Dear colleague,

You asked how finely the fringes in your reflectance spectrum can fix the thickness of a thick resist film. The answer depends on whether you know the phase of the fringes, so I have set it up as a problem with both cases.

## Problem

A photoresist film of thickness $d$ = 5000 nm lies on silicon. Its reflectance is sampled at $N$ = 300 wavenumbers $k=1/\lambda$ between $k_1$ = 14500 cm⁻¹ and $k_2$ = 22000 cm⁻¹, that is, at wavelengths between 455 nm and 690 nm. The samples sit at the midpoints of $N$ equal intervals:

$$k_j=k_1+\left(j-\tfrac12\right)\frac{k_2-k_1}{N},\qquad j=1,\dots,N.$$

The model for the reading $y_j$ is

$$y_j=R_j+\varepsilon_j,\qquad R_j=R_0+A\cos\theta_j,\qquad \theta_j=4\pi n k_j d+\varphi .$$

The film index $n$ = 1.6, the fringe amplitude $A$ = 0.1 and the noise level $\sigma$ = 0.002 are assumed values. All three, and the baseline $R_0$, are known and constant over the band. The errors $\varepsilon_j$ are independent and Gaussian, with mean zero and standard deviation $\sigma$. The true phase is assumed to be $\varphi=0$.

Find the Cramér-Rao lower bound on the standard deviation $\sigma_d$ of an unbiased thickness estimate

(a) when $\varphi$ is known,

(b) when the constant $\varphi$ must be estimated along with $d$.

(c) To what value must $\sigma$ fall for the bound in (b) to equal the one found in (a)?

## Solution

**Fisher information.** For Gaussian noise of fixed $\sigma$, the information matrix is the sum of products of the model's derivatives, divided by $\sigma^2$. Here

$$\frac{\partial R_j}{\partial d}=-4\pi n k_jA\sin\theta_j,\qquad \frac{\partial R_j}{\partial\varphi}=-A\sin\theta_j .$$

Each matrix element therefore contains a sum $\sum_j k_j^p\sin^2\theta_j$ with $p=0$, 1 or 2.

**Fringe average.** Write $\sin^2\theta_j=\tfrac12(1-\cos2\theta_j)$. The band holds $2nd(k_2-k_1)$ = 12 fringes. For dense sampling of a fixed band, the averages of $k^p\cos2\theta$ tend to zero as the number of fringes grows, by the Riemann-Lebesgue lemma. I drop them here and check the step at the end. With $\overline{k^p}$ for the mean over the samples, the matrix for $(d,\varphi)$ becomes

$$F=\frac{NA^2}{2\sigma^2}\begin{pmatrix}(4\pi n)^2\,\overline{k^2}&4\pi n\,\bar k\\4\pi n\,\bar k&1\end{pmatrix}.$$

**Known phase.** With $d$ as the sole unknown, $\sigma_d\ge F_{dd}^{-1/2}$ gives

$$\sigma_d\ge\frac{\sigma\sqrt{2/N}}{4\pi nA\,k_{\rm rms}},\qquad k_{\rm rms}=\sqrt{\overline{k^2}} .$$

**Unknown phase.** Now $\sigma_d^2\ge(F^{-1})_{dd}$. The determinant of the bracketed matrix is $(4\pi n)^2(\overline{k^2}-\bar k^2)$, so

$$\sigma_d\ge\frac{\sigma\sqrt{2/N}}{4\pi nA\,s_k},\qquad s_k=\sqrt{\overline{k^2}-\bar k^2}.$$

The reason is visible in the phase. A thickness change $\delta d$ shifts it by $4\pi n\bar k\,\delta d+4\pi n(k-\bar k)\,\delta d$. A change of $\varphi$ can cancel the first part, which leaves the second to carry the information.

**Moments of the grid.** The midpoint samples have

$$\bar k=\frac{k_1+k_2}{2},\qquad s_k^2=\frac{(k_2-k_1)^2}{12}\left(1-\frac1{N^2}\right),\qquad k_{\rm rms}^2=\bar k^2+s_k^2 .$$

Hence $\bar k$ = 18250 cm⁻¹, $s_k$ = 2165 cm⁻¹ and $k_{\rm rms}$ = 18378 cm⁻¹.

**(a)** The numerator $\sigma\sqrt{2/N}$ is 1.63 × 10⁻⁴, a pure number. The denominator $4\pi nAk_{\rm rms}$ is 3.70 × 10⁴ cm⁻¹. Their quotient is a length:

$\sigma_d\ge$ 4.42 × 10⁻⁹ cm = 0.0442 nm.

**(b)** The denominator $4\pi nAs_k$ is 4350 cm⁻¹, so

$\sigma_d\ge$ 3.75 × 10⁻⁸ cm = 0.375 nm.

Not knowing the phase raises the bound by the factor $k_{\rm rms}/s_k$ = 8.49.

Widening the band lowers the bound for an unknown phase in inverse proportion to the bandwidth, while the bound for a known phase hardly moves. The curves show the two fringe-averaged formulas against $k_2-k_1$, with the band centre held at $\bar k$ = 18250 cm⁻¹ and with $N$ = 300, $n$ = 1.6, $A$ = 0.1 and $\sigma$ = 0.002.

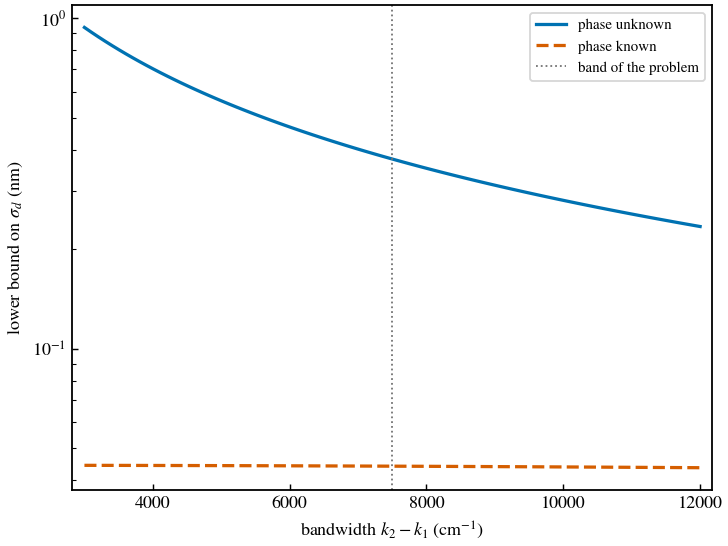

**(c)** Both bounds are proportional to $\sigma$. On the same grid, the noise must fall to $\sigma s_k/k_{\rm rms}$ = 2.36 × 10⁻⁴.

**Check of the fringe average.** Summing $k_j^p\sin^2\theta_j$ over all samples, with no term dropped, gives 0.04426 nm for (a) and 0.3750 nm for (b). The averaged formulas give 0.04419 nm and 0.3751 nm.

For your film, then, exact knowledge of the phase lowers the thickness bound as much as the noise reduction in (c) would.

With warm regards,

your theorist